# Limits of the Painlevé III form of the Ising correlator: what is $G_+/G_-$ at $r=\xi$?

## Question

For the two-dimensional Ising model just above ($+$) and just below ($-$) the critical temperature, I have the scaling form of the spin correlation

$$G_\pm=M^2\,\frac{1\mp h}{2\sqrt h}\,\exp\int_x^\infty\frac{y}{4h^2}\left[(1-h^2)^2-h'^2\right]dy,\qquad x=\frac{r}{2\xi},$$

where $h(x)$ solves the Painlevé III equation

$$h''=\frac{h'^2}{h}-\frac{h'}{x}+h^3-\frac1h,\qquad h\simeq1-\frac2\pi K_0(2x)\quad(x\to\infty).$$

What does $M$ mean above $T_c$? How do the critical power law and the exponential decay come out of this, with their first corrections, and where does one give way to the other? And what is $G_+/G_-$ at $r=\xi$?

## Answer

The ratio at $r=\xi$ is 0.1337, where $\xi$ is the decay length above $T_c$ and $G_\pm=\langle\sigma_0\sigma_r\rangle$ is the full correlation, with no $M^2$ subtracted.

### Conventions and dimensional analysis

Take spins $\sigma=\pm1$ on a square lattice of spacing $a$, in zero field, with nearest-neighbour coupling $\kappa=J/k_BT>0$. Pair a high and a low temperature by Kramers–Wannier duality, $\sinh2\kappa_+\sinh2\kappa_-=1$, whose fixed point is $\kappa_c=\tfrac12\ln(1+\sqrt2)$. In both $G_+$ and $G_-$, $M$ is the spontaneous magnetisation at the *low* temperature of the pair.

The three lengths give two dimensionless parameters, $\epsilon=a/\xi$ and $t=r/\xi=2x$. The premise of your formula is the scaling limit $\epsilon\to0$ at fixed $t$, so small $t$ below means $a\ll r\ll\xi$.

The Onsager and Yang results for the axial decay length and the magnetisation are

$$\epsilon=2(\kappa_--\kappa_+)=\left|\ln\tanh\kappa_\pm+2\kappa_\pm\right|,\qquad M^2=\left(1-\sinh^{-4}2\kappa_-\right)^{1/4}.$$

At $\kappa_c$ the first two derivatives of $\ln\tanh\kappa+2\kappa$ are $4$ and $-4\sqrt2$. With $\tau=T/T_c-1$, so that $\kappa=\kappa_c/(1+\tau)$, this gives on either side

$$\epsilon=4\kappa_c|\tau|\left[1-\left(1-\frac{\kappa_c}{\sqrt2}\right)\tau+O(\tau^2)\right].$$

For $u=\ln\sinh2\kappa_-$, duality gives $2\cosh u=1+\cosh\epsilon$. Hence $u=\epsilon/\sqrt2+O(\epsilon^3)$ and

$$M^2=(1-e^{-4u})^{1/4}=2^{3/8}\epsilon^{1/4}\left[1-\frac{\epsilon}{2\sqrt2}+O(\epsilon^2)\right].$$

The functions $F_\pm=G_\pm/M^2$ carry the dependence on $t$. Substituting $h=e^{-\psi(t)}$ turns your equations into

$$\psi''+\frac{\psi'}{t}=\frac12\sinh2\psi,\qquad F_+=e^{\chi}\sinh\frac\psi2,\qquad F_-=e^{\chi}\cosh\frac\psi2,$$

$$\chi=\frac14\int_t^\infty s\left(\sinh^2\psi-\psi'^2\right)ds.$$

Both $M^2$ and the integral cancel in the ratio:

$$R(t)=\frac{G_+}{G_-}=\frac{1-h}{1+h}=\tanh\frac\psi2 .$$

### Large distance, $t\gg1$

Here $\psi$ is small, and $\tfrac12\sinh2\psi=\psi+\tfrac23\psi^3+\dots$ The linear equation is solved by the modified Bessel functions $I_0$ and $K_0$, and the boundary condition selects $\psi_1=(2/\pi)K_0(t)$. Variation of constants gives the first correction,

$$\psi_3(t)=\frac23\int_t^\infty s\left[K_0(t)I_0(s)-I_0(t)K_0(s)\right]\psi_1(s)^3\,ds=O(e^{-3t}).$$

Since $\chi=O(e^{-2t})$, both $F_+$ and $R$ equal, up to $O(e^{-3t})$,

$$R_{\rm long}=\frac{K_0(t)}{\pi}=\frac{e^{-t}}{\sqrt{2\pi t}}\left[1-\frac1{8t}+O(t^{-2})\right].$$

Below $T_c$, $F_--1=\psi_1^2/8+\chi$ at second order. The integral in $\chi$ follows from

$$\frac{d}{dt}\left[t^2(K_1^2-K_0^2)-tK_0K_1\right]=t(K_1^2-K_0^2),$$

with the result

$$F_--1=\frac1{\pi^2}\left[t^2(K_1^2-K_0^2)-tK_0K_1+\frac12K_0^2\right]+O(e^{-4t}).$$

When the asymptotic series of $K_0$ and $K_1$ are inserted, the first two orders in $1/t$ cancel, leaving

$$F_--1=\frac{e^{-2t}}{8\pi t^2}\left[1-\frac7{4t}+O(t^{-2})\right].$$

The connected correlation $G_--M^2$ therefore has the decay length $\xi_-=\xi/2$.

### Small distance, $t\ll1$

Put $h=xw$ and $D=x\,d/dx$. The Painlevé equation becomes

$$D^2\ln w=-\frac1{w^2}+x^4w^2 .$$

Without the last term it is solved by $w=\text{const}-\ln x$. The McCoy–Tracy–Wu connection formula states that the large-distance amplitude $2/\pi$ leads to this solution and fixes the constant:

$$w\simeq L=\ln\frac4x-\gamma=\ln\frac8t-\gamma,$$

where $\gamma$ is Euler's constant.

For the correction, write $\ln w=\ln L+x^4q(L)$ and linearise, using $DL=-1$:

$$\left(4-\frac{d}{dL}\right)^2q-\frac{2q}{L^2}=L^2,\qquad q=\frac{8L^2+8L+4+1/L}{128}.$$

The homogeneous solutions, $x^4q\propto L^2$ and $1/L$, are excluded because they would alter the behaviour fixed by the connection formula. Thus

$$h=xL+\frac{x^5}{128}\left(8L^3+8L^2+4L+1\right)+\dots$$

The first term gives

$$R_{\rm short}=\frac{1-tL/2}{1+tL/2},$$

so $R$ approaches 1 as $1-tL$.

To separate the two functions, write $F_\pm=\tfrac12(1\mp h)P$ with $P=h^{-1/2}e^\chi$. Then

$$D\ln P=-\frac12D\ln h+\frac14(D\ln h)^2-\frac{x^2}{4}\left(\frac1h-h\right)^2 .$$

For $h=xL$ we have $D\ln h=1-1/L$, and the terms in $1/L$ and $1/L^2$ cancel:

$$D\ln P=-\frac14+\frac{x^2}{2}+O(x^4L^2).$$

Integration gives

$$F_\pm=C\,t^{-1/4}\left[1\mp\frac{tL}{2}+\frac{t^2}{16}\mp\frac{t^3L}{32}+O(t^4L^2)\right].$$

Tracy's theorem supplies the integration constant, $C=2^{-1/6}e^{3\zeta'(-1)}=$ 0.5424, where $\zeta$ is the Riemann zeta function.

On multiplying by $M^2$, the length $\xi$ cancels from the prefactor:

$$G_\pm=B\left(\frac ar\right)^{1/4}\left[1-2\kappa_c\tau\,\frac ra\,L+\dots\right],$$

with $B=2^{3/8}C=$ 0.7034. Both sides share the critical power law $r^{-1/4}$. Since $L$ contains $-\ln|\tau|$, the leading temperature dependence at fixed $r$ is a $\tau\ln|\tau|$ singularity.

### Between the limits

For intermediate $t$, use the Fredholm determinant representation of the same solution,

$$F_-\pm F_+=\det(1\pm\mathcal A),\qquad \mathcal A(\theta,\theta')=\frac{e^{-t(\cosh\theta+\cosh\theta')/2}}{2\pi\cosh\frac{\theta-\theta'}{2}},$$

with $\theta$ and $\theta'$ on the real line. Its first-order term, $\operatorname{tr}\mathcal A=K_0(t)/\pi$, reproduces $R_{\rm long}$. The trapezoidal rule on 19 nodes of spacing 0.6, centred on $\theta=0$, gives:

| $t$ | $R$ from the determinants | $R_{\rm short}$ | $R_{\rm long}$ |
|---|---|---|---|
| 0.1 | 0.6803 | 0.6803 | 0.7726 |
| 0.5 | 0.2904 | 0.2913 | 0.2943 |
| 1 | 0.1337 | 0.1421 | 0.1340 |
| 2 | 0.03625 | 0.1055 | 0.03625 |

Two crossovers can be defined, and both lie below $t=1$:

- **The two phases separate.** The ratio falls to $1/2$ where $h=1/3$. The two-term series for $h$ puts this at $t=$ 0.221.
- **The two limiting forms meet.** The equation $R_{\rm short}=R_{\rm long}$ has a root at $t_\times=$ 0.627, where both exceed $R$ by 0.78 %.

At fixed $r$, the second crossover is a temperature scale, $|\tau_\times|\simeq t_\times a/(4\kappa_cr)$. The power law holds for $|\tau|\ll|\tau_\times|$ and the exponential forms for $|\tau_\times|\ll|\tau|\ll1$. For $r/a=$ 100, $|\tau_\times|$ is 0.0036.

Equating the two limiting forms locates the crossover, as the plot of $R_{\rm short}$, $R_{\rm long}$ and the ratio from the determinants against $t$ shows. The full ratio follows $R_{\rm short}$ below $t_\times=$ 0.627 and $R_{\rm long}$ above it, and each form departs from it on the other side. The point $r=\xi$ lies on the large-distance side, where $R_{\rm long}$ is too high by only 0.2 %.

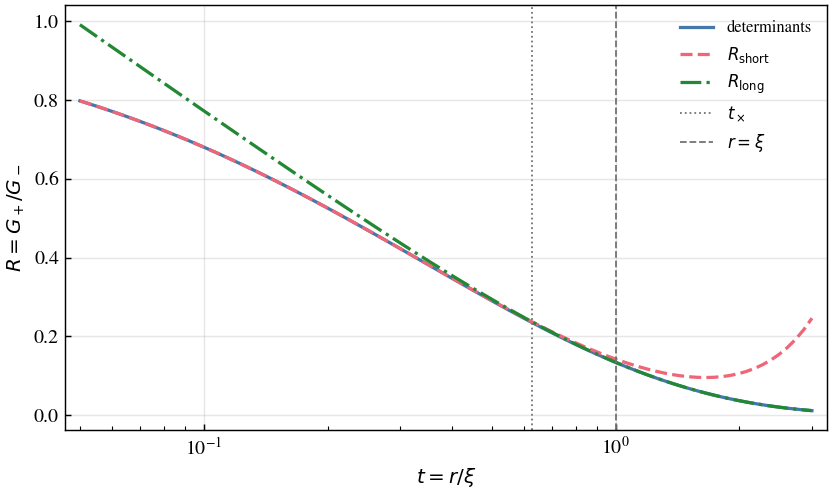

### The ratio at $r=\xi$

Here $t=1$ and $x=1/2$, so that $L=$ 1.502, $\psi_1=$ 0.26803 and $\psi_3=$ 0.00106.

| Evaluation | $G_+/G_-$ |
|---|---|
| Small distance, $h=xL$ | 0.14213 |
| Small distance, with the $x^5$ term | 0.13388 |
| Large distance, $K_0(1)/\pi$ | 0.13402 |
| Large distance, $\tanh[(\psi_1+\psi_3)/2]$ | 0.13374 |
| Determinants | 0.13375 |

The separate values are $F_+=$ 0.13402 and $F_-=$ 1.00205. For $r=\xi$ equal to 100 lattice spacings, the paired temperatures have $\tau_+=$ 0.00570 and $\tau_-=$ −0.00565, and $M^2=$ 0.409. The scaling form then gives $G_+=$ 0.0548 and $G_-=$ 0.409.

If "$\xi$" means the low-temperature length $\xi_-$, the point is $t=1/2$ and the ratio is 0.2904. With $\xi$ the high-temperature length, as in your $x=r/(2\xi)$, the result is **$G_+/G_-=$ 0.1337**.